When a defect absorbs light, its equilibrium geometry changes, and the transition can add or remove vibrational quanta. Take the simplest model: two electronic states coupled to one harmonic mode, with the same phonon energy $\hbar\omega$ in both states, displaced minima and a constant transition dipole. Absorption then consists of sharp lines at $E=E_{00}+p\hbar\omega$, where $E_{00}$ is the zero-phonon energy and $p$ the net number of phonons added. This $p$ is distributed as the difference of two independent Poisson counts, phonons created minus phonons removed, with means $S(n+1)$ and $Sn$. Here $S$ is the Huang-Rhys factor and $n$ the thermal occupation of the mode. The line weights $W_p$ below are calculated for round model values; the strokes joining them in (a) and (b) only guide the eye.

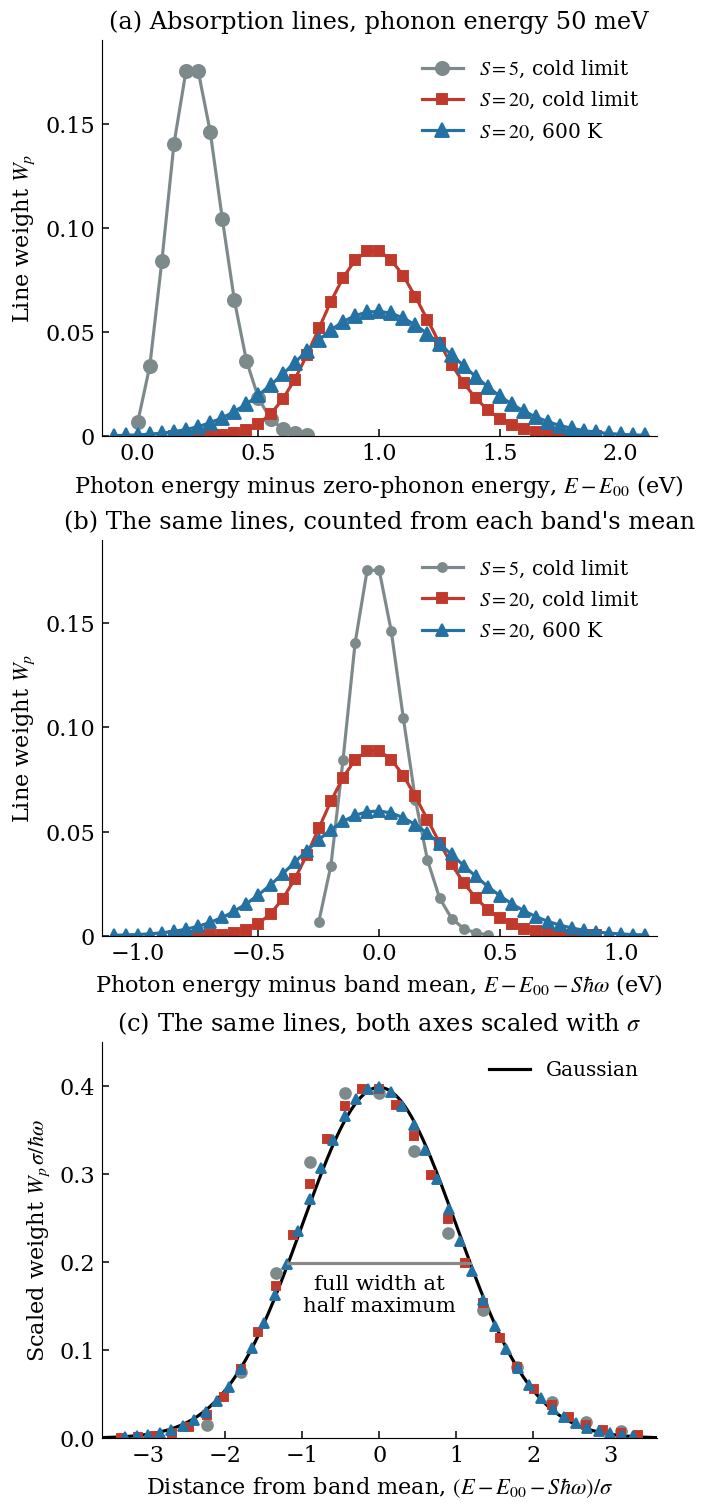

**The mean.** In (a), compare the red and blue bands. Heating to 600 K reshapes the band but leaves its centre in place, because the means subtract: $S(n+1)-Sn=S$. Divide the energy beneath that common centre by 50 meV and you recover $S$, to within about half a phonon.

**The variance.** Panel (b) removes the mean, leaving the spread. Variances of independent counts add, even when the counts are subtracted, so

$$\sigma^2=(\hbar\omega)^2M,\qquad M=S(2n+1).$$

Since each band has unit total weight and is nearly Gaussian, its peak height varies as $1/\sigma$. Read the red and blue maxima, and square their ratio: the result, about 2.2, is the thermal factor $2n+1$. The mode therefore holds $n\approx0.6$ phonons on average at 600 K.

**The skewness.** Panel (c) removes the spread as well. What still separates the points from the black curve is shape. Near $\pm0.9$, the grey points read about 0.31 on the left and 0.23 on the right. For a weakly skewed band, the difference of two such weights divided by their sum is close to one third of the skewness, which gives

$$3\times\frac{0.31-0.23}{0.31+0.23}\approx0.44.$$

The same reading on the red squares gives about half as much.

Third cumulants, like means, subtract, and again leave $S$. In units of $\sigma^3$, the skewness is therefore

$$\frac{S}{M^{3/2}}.$$

In the cold limit $M=S$, and this becomes $1/\sqrt S$: 0.45 for grey and 0.22 for red. For blue, $M=44.5$ and the skewness is only 0.07. A cold band given the same variance by stronger coupling would have $S=44.5$ and a skewness of 0.15, more than twice as large. Coupling adds to the variance and the third cumulant together; heat adds to the variance alone. Of two equally broad bands with the same phonon energy, the hotter is the more symmetric.